Question: How much does core polarisation spoil the so(2,1) spectrum of −k/r + b/r²?

I model the d series (l = 2) of a sodium-like atom with V = −k/r + b/r². The so(2,1) algebra gives me E = −mk²/[2ħ²(n_r + s + 1)²], so the quantum defect l − s is the same for every n. My core is polarisable, though, which adds a tail −kα/(2r⁴), with α the polarisability volume. Which step of the derivation breaks, and how far do the levels move?

Answer:

The step that breaks is the one that turns the radial equation into an eigenvalue equation for a single generator. It assumes that everything beyond the Coulomb term scales as 1/r². With the tail, the quantum defect depends on n.

Where the assumption enters

Take k > 0, a fixed core and a nonrelativistic electron without spin. Measure length in a = ħ²/(mk) and energy in k/a, so x = r/a. Let u = rR be the reduced radial function and p = −i d/dx. Define s by

s = −1/2 + √[(l + 1/2)² + 2mb/ħ²], with s > 1/2 assumed.

The centrifugal and b/r² terms combine into s(s+1)/(2x²). Put A = xp² + s(s+1)/x and

K₀ = (A + x)/2, K₁ = (A − x)/2, K₂ = xp.

Then [K₁,K₂] = −iK₀, [K₂,K₀] = iK₁, [K₀,K₁] = iK₂, and the Casimir K₀² − K₁² − K₂² equals s(s+1).

K₀ is positive, and K₁ − iK₂ lowers its eigenvalue by 1, so each ladder must end. The end state has the form x^w e^(−x), with w(w−1) = s(s+1). The root w = −s is not square-integrable for s > 1/2, which leaves w = s + 1. Hence K₀ has the eigenvalues N = n_r + s + 1.

Now write the energy as ε = −1/(2ν²) and multiply the radial equation by x:

(A + x/ν²)u/2 = u.

Set x = νρ, the tilt generated by K₂. Both parts of A scale as 1/ν, and so does x/ν². The equation becomes K₀u = νu, with K₀ written in ρ. So ν = N, which is your formula.

The tail adds −g/x⁴ to the energy, with g = α/(2a³). After the same steps the equation reads

[K₀ − (g/ν²)ρ⁻³]u = νu.

The operator ρ⁻³ is no linear combination of K₀, K₁ and K₂, so a tilt cannot remove it.

The first correction

An attractive 1/x⁴ needs a core cutoff. Replace it by 1/(x² + c²)², take the term linear in g, and then let c → 0. The limit is finite for s > 1/2, and the energy shift is −g⟨x⁻⁴⟩ in the unperturbed state.

To find this average, write u″ = Wu with W = s(s+1)/x² − 2/x + 1/N². For any smooth f(x),

d/dx[f u′² − f′uu′ + (f″/2 − fW)u²] = (f‴/2 − 2f′W − fW′)u².

For f = 1 and f = 1/x the boundary terms vanish when s > 1/2. Integration gives

f = 1: s(s+1)⟨x⁻³⟩ = ⟨x⁻²⟩
f = 1/x: (2s−1)(2s+3)⟨x⁻⁴⟩ = 6⟨x⁻³⟩ − 2⟨x⁻²⟩/N².

The Hellmann–Feynman theorem, with s varied at fixed n_r, gives (s + 1/2)⟨x⁻²⟩ = 1/N³. Therefore

⟨x⁻⁴⟩ = (4/(D N³)) [3/(s(s+1)) − 1/N²], D = (2s−1)(2s+1)(2s+3).

Write the shifted level as −1/[2(N − Δ)²]. To first order this lowers the energy by Δ/N³, so

Δ = (4g/D) [3/(s(s+1)) − 1/N²].

The total quantum defect is l − s + Δ. A new value of b can absorb the constant part of Δ, because it shifts s equally for all n_r. It cannot absorb the 1/N² part. After b is refitted to the limit of large n, each level still lies above the refitted formula by 4g/(D N⁵), in units of k/a.

How large it is

For the model d series I assume 2mb/ħ² = −0.04 and α = 1 a³. I take k = e²/(4πε₀) and the electron mass for m. These numbers belong to the model and are not measured sodium data. They give s = 1.992 and an original defect l − s = 0.00801. With n = n_r + l + 1:

n = 3: Δ = 0.00754, level shift −7.66 meV, left after refit 2.19 meV
n = 5: Δ = 0.00892, level shift −1.95 meV, left after refit 0.169 meV
n = 10: Δ = 0.00950, level shift −0.259 meV, left after refit 0.00526 meV

As n → ∞, Δ tends to 0.00969. At n = 10 the added defect is larger than the original one, so the tail is no small change to the defect in this model. Most of it can be hidden in b. What the so(2,1) formula cannot reproduce is the drift of the defect, 0.00215 between n = 3 and the series limit.

The total defect l − s + Δ varies with n, whereas the so(2,1) formula gives a constant, both with the original b and with b refitted to the limit of large n; all three are plotted for 2mb/ħ² = −0.04 and α = 1 a³. The curve with the tail, on which only integer n are levels, lies well above the original constant and approaches the refitted one from below, with the largest gap at n = 3.

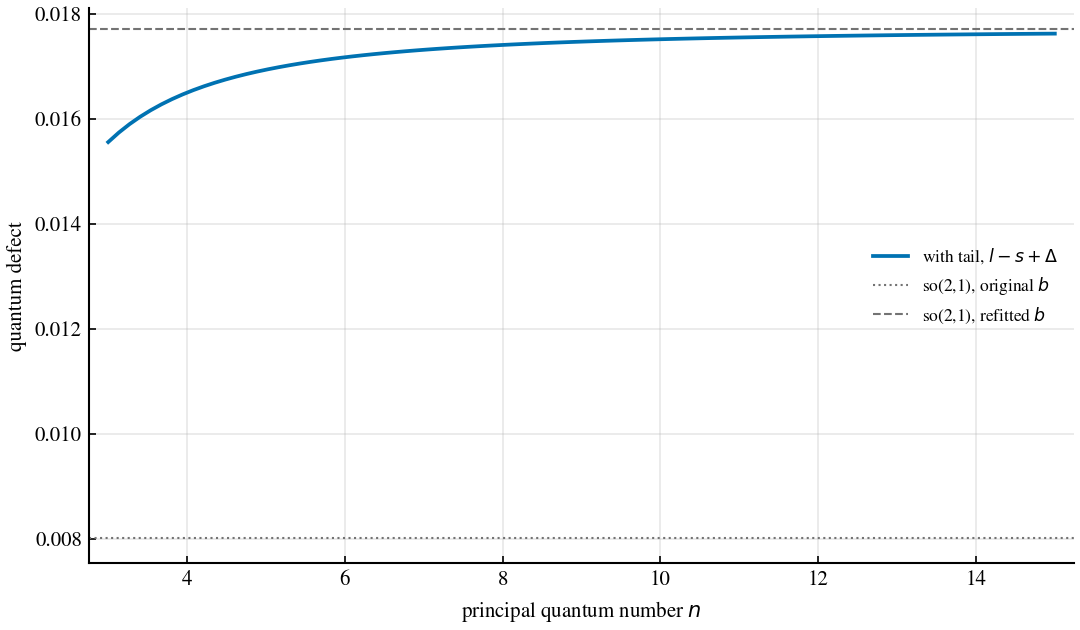

